# Tunnelling factor through the parabolic spike of a heterojunction emitter

## What is to be found

In an abrupt N-p heterojunction with a wide-gap n-type emitter and a narrow-gap p-type base, the conduction-band edge can form a spike at the interface. Electrons enter the base by passing over the spike or by tunnelling through its thin upper part. The thermionic interface velocity S0 counts the first group. The derivation below finds the factor γ that adds the second group, so that the interface velocity becomes S = γ S0. It also gives the energy at which the emission peaks and the ideality factor of the forward stream.

## Conventions and premises

SI units are used in the formulas. The elementary charge q is positive, k is Boltzmann's constant, ħ is the reduced Planck constant, and ε denotes an absolute permittivity. The coordinate x runs from the interface, x = 0, into the emitter.

E is the energy of an electron's motion normal to the junction, measured from the conduction-band edge of the neutral emitter. The premises are these.

1. Both sides are uniformly doped, NE in the emitter and NB in the base. The depletion approximation holds, and the interface carries no sheet charge.
2. Electrons in the neutral emitter have density NE and a Maxwell–Boltzmann distribution with an isotropic effective mass m.
3. Electrons cross the spike without collisions. The transmission T depends on E alone and is the same in both directions.
4. Below the spike top T is the WKB factor exp(−2∫κ dx). Above the top T = 1.
5. The conduction-band edge drops by ΔEc > 0 from emitter to base at the interface. An electron reaches the neutral base if E is at or above the highest band edge beyond the interface. Otherwise it returns.

## Step 1: the height and shape of the spike

Let WE and WB be the depletion widths in emitter and base. Charge balance requires NE WE = NB WB. Poisson's equation gives the potential drops q NE WE²/(2εE) and q NB WB²/(2εB). Their ratio, after WE/WB = NB/NE is inserted, is

(emitter drop)/(base drop) = εB NB/(εE NE).

The emitter therefore takes the fraction

Nrat = εB NB/(εB NB + εE NE)   (1)

of the total drop Vbi − VBE, where Vbi is the built-in potential and VBE the forward bias. The spike height above the neutral emitter edge is

Eb = q Nrat (Vbi − VBE).   (2)

In the emitter depletion layer the electron's potential energy has the curvature q² NE/εE. At x = WE both this energy and its slope vanish. Two integrations give

Ec(x) = Eb (1 − x/WE)²,  WE = √(2 εE Eb/(q² NE)).   (3)

## Step 2: the lowest useful energy

Just inside the base the band edge is Eb − ΔEc. It then rises by the base drop q(1 − Nrat)(Vbi − VBE). With (2), the neutral base edge lies at q(Vbi − VBE) − ΔEc, and this is the highest point beyond the interface. An electron also needs E ≥ 0 to come from the neutral emitter. The lower limit of the transmitted stream is thus

E* = max[0, q(Vbi − VBE) − ΔEc].   (4)

The derivation applies while E* < Eb, so that the spike top is the highest point of the whole path.

The built-in potential follows from the same band picture at zero bias. Let δn be the distance from the Fermi level up to the neutral emitter edge, and δp the distance from the base valence-band edge up to the Fermi level. The base conduction edge is then Eg − δp above the Fermi level, where Eg is the base gap. It is therefore Eg − δp − δn above the emitter edge. Equating this to qVbi − ΔEc gives

q Vbi = Eg + ΔEc − δn − δp.   (5)

## Step 3: the WKB integral

For 0 < E < Eb, an electron meets the barrier between x = 0 and the point where Ec(x) = E. There its decay constant is κ = √(2m(Ec − E))/ħ. Define

u = E/Eb,  s = 1 − x/WE.

The turning point is s = √u, the interface is s = 1, and dx = −WE ds. Reversing the limits removes the minus sign:

2∫κ dx = (2 WE √(2m Eb)/ħ) ∫ from √u to 1 of √(s² − u) ds.   (6)

An antiderivative of √(s² − u) is

½ [s √(s² − u) − u ln(s + √(s² − u))].

To verify it, write ρ = √(s² − u). The derivative of the bracket is ρ + s²/ρ − u/ρ = 2ρ, and the factor ½ leaves ρ.

At s = 1 the antiderivative equals ½[√(1 − u) − u ln(1 + √(1 − u))]. At s = √u it equals −½ u ln √u. The difference is g(u)/2 with

g(u) = √(1 − u) − u ln[(1 + √(1 − u))/√u].   (7)

The factor in front of g is now WE √(2m Eb)/ħ. Inserting WE from (3) gives

√(2 εE Eb/(q² NE)) √(2m Eb)/ħ = (2 Eb/(qħ)) √(m εE/NE) = Eb/E00,

where

E00 = (qħ/2) √(NE/(m εE)).   (8)

The transmission through the spike is therefore

T(u) = exp[−(Eb/E00) g(u)].   (9)

Since g(1) = 0, the transmission reaches 1 at the top. As u tends to 0, g tends to 1 and T tends to exp(−Eb/E00). The characteristic energy E00 contains the emitter doping, mass and permittivity, but not the bias. The bias enters through Eb.

## Step 4: two derivatives that carry the rest

Write r = √(1 − u) and L = ln[(1 + r)/√u], so that g = r − uL. From r′ = −1/(2r),

L′ = −1/[2r(1 + r)] − 1/(2u).

Because u = (1 − r)(1 + r), the first term equals −(1 − r)/(2ur). Adding the second gives L′ = −1/(2ur). Consequently

g′ = −1/(2r) − L + 1/(2r) = −L,   (10)

g″ = 1/(2ur) > 0 for 0 < u < 1.   (11)

The quantity L also has a hyperbolic form. From e^L = (1 + r)/√u and e^(−L) = (1 − r)/√u it follows that

cosh L = 1/√u,  tanh L = r.   (12)

## Step 5: the stream and the factor γ

Let v be the velocity normal to the junction. In the neutral emitter the electrons moving towards the interface carry the flux

dΦ = NE √(m/(2πkT)) v exp(−mv²/(2kT)) dv.

In this exponential and in every product kT, the letter T is the temperature. Where T stands with an energy argument, or multiplies a Boltzmann factor, it is the transmission.

With E = mv²/2 and v dv = dE/m, the transmitted flux is

Φ = NE/√(2πm kT) · D,

D = ∫ from E* to Eb of T(E) exp(−E/kT) dE + kT exp(−Eb/kT).   (13)

The last term is the integral from Eb to infinity with T = 1. Taken alone, it gives the thermionic flux

Φ0 = S0 NE exp(−Eb/kT),  S0 = √(kT/(2πm)).   (14)

Here NE exp(−Eb/kT) is the Boltzmann density at the spike top. Dividing Φ by Φ0 gives the factor sought:

γ = 1 + (1/kT) ∫ from E* to Eb of T(E) exp[(Eb − E)/kT] dE.   (15)

Thus Φ = γ S0 NE exp(−Eb/kT), and the interface velocity is S = γ S0.

The same factor applies to the return stream. Let FE and FB be the electron quasi-Fermi levels on the emitter and base sides, with Boltzmann statistics on both sides. At each energy the transmission is the same in both directions. If the two levels were equal, the streams would cancel. A different base level multiplies the return stream by exp[−(FE − FB)/kT]. The net electron flux into the base is

Φnet = γ S0 NE exp(−Eb/kT) {1 − exp[−(FE − FB)/kT]}.   (16)

Equation (15) also shows how doping acts at fixed Eb, E* and temperature. By (10), g decreases from 1 to 0 across the barrier, so it is positive below the top. A larger E00 therefore raises T at each energy below the top, and γ rises with NE.

## Step 6: where the emission peaks

Below the top, the transmitted stream per unit energy is proportional to

exp[−(Eb/E00) g(u) − (Eb/kT) u].

Setting the derivative of the exponent to zero and using (10) gives L/E00 = 1/kT. With the abbreviation c = E00/kT this reads L = c, and (12) turns it into

um = 1/cosh² c.   (17)

By (11) the exponent is concave, so this stationary point is a maximum. It lies in the transmitted range when um > E*/Eb. If um lies below E*/Eb, the stream below the top is greatest at E* instead.

At the maximum (12) gives r = tanh c, hence g(um) = tanh c − c um. The total exponent becomes

−(Eb/E00)(tanh c − c um) − (Eb/kT) um = −(Eb/E00) tanh c,

because Eb/kT = c Eb/E00. The peak value is therefore exp(−Eb/E0), with

E0 = E00 coth(E00/kT).   (18)

The bias dependence of the peak is that of a thermionic barrier in which E0 has replaced kT.

## Step 7: the ideality factor

Define the ideality factor n of the forward stream by

1/n = (kT/q) d(ln Φ)/dVBE.

The prefactor of D in (13) is independent of bias, so ln D may be differentiated instead. At fixed E, the WKB exponent changes with Eb as

∂/∂Eb [(Eb/E00) g(E/Eb)] = (g − u g′)/E00 = r/E00.   (19)

The last equality uses g = r − uL and g′ = −L.

Moving the boundary Eb in the integral of (13) contributes +exp(−Eb/kT) to dD/dEb. Differentiating the thermionic term contributes −exp(−Eb/kT). These terms cancel. What remains from the change in Eb is −(1/E00) times the integral of r T exp(−E/kT). From (2), dEb/dVBE = −q Nrat.

The lower boundary also moves. For E* > 0, (4) gives dE*/dVBE = −q, which admits additional electrons at E*. Collecting both contributions,

1/n = Nrat (kT/E00) ⟨r⟩ + kT T(E*) exp(−E*/kT)/D,   (20)

where

⟨r⟩ = (1/D) ∫ from E* to Eb of √(1 − E/Eb) T(E) exp(−E/kT) dE.

The average refers to the entire stream. Electrons above the top contribute to D but not to the integral. If the second entry in (4) is negative, E* stays at 0 and the last term of (20) is absent.

A closed form follows for a high spike. Let Eb/E00 grow at fixed c, Nrat and E*/Eb, with E*/Eb < um. By Laplace's method the stream concentrates at um. The average ⟨r⟩ then tends to √(1 − um) = tanh c, while the boundary term tends to zero. This gives

n → (1/Nrat) (E00/kT) coth(E00/kT).   (21)

For Nrat close to 1 this becomes c coth c. Expanding it for small c gives 1 + c²/3. Since c² is proportional to NE/T², with T the temperature, the leading departure from 1 grows linearly with emitter doping at fixed temperature.

Equations (20) and (21) answer different questions. The first includes the whole transmitted stream at a finite barrier. The second follows the peak alone.

## Numerical illustration: an InGaP/GaAs emitter

Take an InGaP emitter doped 3 × 10¹⁷ cm⁻³ on a p-type GaAs base, at 300 K and VBE = 1.3 V. The emitter model uses an assumed mass of 0.1 free-electron masses and an assumed relative permittivity of 11.8. The assumed conduction-band step is 0.15 eV and the assumed base doping is 4 × 10¹⁹ cm⁻³. The base Fermi level is assumed to coincide with the valence-band edge, so δp = 0.

For GaAs the compiled values are a gap of 1.42 eV at 300 K (Dahvyd Wing 2021) and a static relative permittivity of 12.87 at 300 K (Rakita 2019). The model applies no doping correction to the gap. The results below belong to this model junction.

First find the emitter Fermi level. The effective density of states is

Nc = 2[m kT/(2πħ²)]^(3/2) = 7.94 × 10¹⁷ cm⁻³.

Boltzmann statistics then give δn = kT ln(Nc/NE) = 25.1 meV. Equation (5) yields Vbi = 1.545 V.

Next find the spike:

- The emitter takes the fraction Nrat = 0.9932 of the potential drop.
- The spike height is Eb = 243 meV.
- The emitter depletion width is WE = 32.5 nm.
- The lowest transmitted energy is E* = 94.9 meV, below the spike top.

The tunnelling parameters follow from (8), (17) and (9):

- E00 = 9.36 meV, while kT = 25.9 meV. Their ratio is c = 0.362.
- The emission peaks at um = 0.880, which is 29.3 meV below the top. This lies above the cut-off E*/Eb = 0.390.
- The transmission at the peak is T = 0.476.

Numerical integration of (15) gives

γ = 5.34.

The thermionic velocity S0 = 8.51 × 10⁶ cm/s is thereby raised to S = 4.54 × 10⁷ cm/s. The tunnelling share of the forward stream is 1 − 1/γ = 81.3 percent, so more electrons pass through the spike than over it.

The same increase can be expressed as a lower thermionic barrier. Since γ exp(−Eb/kT) = exp[−(Eb − kT ln γ)/kT], the equivalent lowering is kT ln γ = 43.3 meV.

For the ideality factor, the peak formula (21) gives n = 1.051. The whole-stream formula (20) gives n = 1.102. The second value is larger: at this barrier height ⟨r⟩ = 0.329, below the peak value tanh c = 0.347.

The factor γ itself depends on bias. From Φ = γ S0 NE exp(−Eb/kT),

(kT/q) d(ln γ)/dVBE = 1/n − Nrat = −0.0859.

The negative sign means that γ falls as VBE increases at this operating point. A single value of S therefore describes one bias; a calculation over a bias range has to evaluate (15) again at each VBE.

Step 5 is illustrated here by γ from (15), plotted against VBE for three emitter dopings at 300 K, with the base doping, band step and other material parameters of the model junction held fixed and Vbi recalculated from (5) for each doping. The factor falls with increasing bias on every curve, and at each bias it is larger for the more heavily doped emitter.

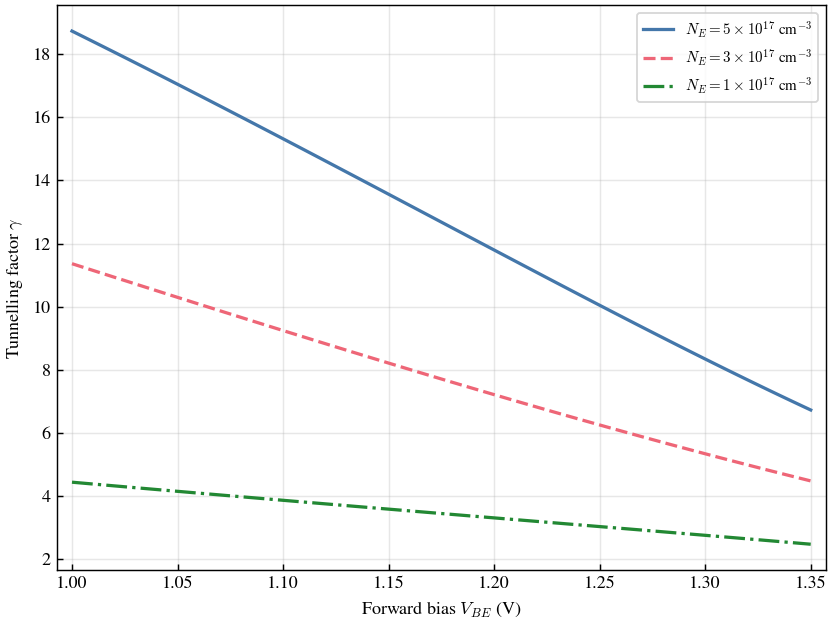

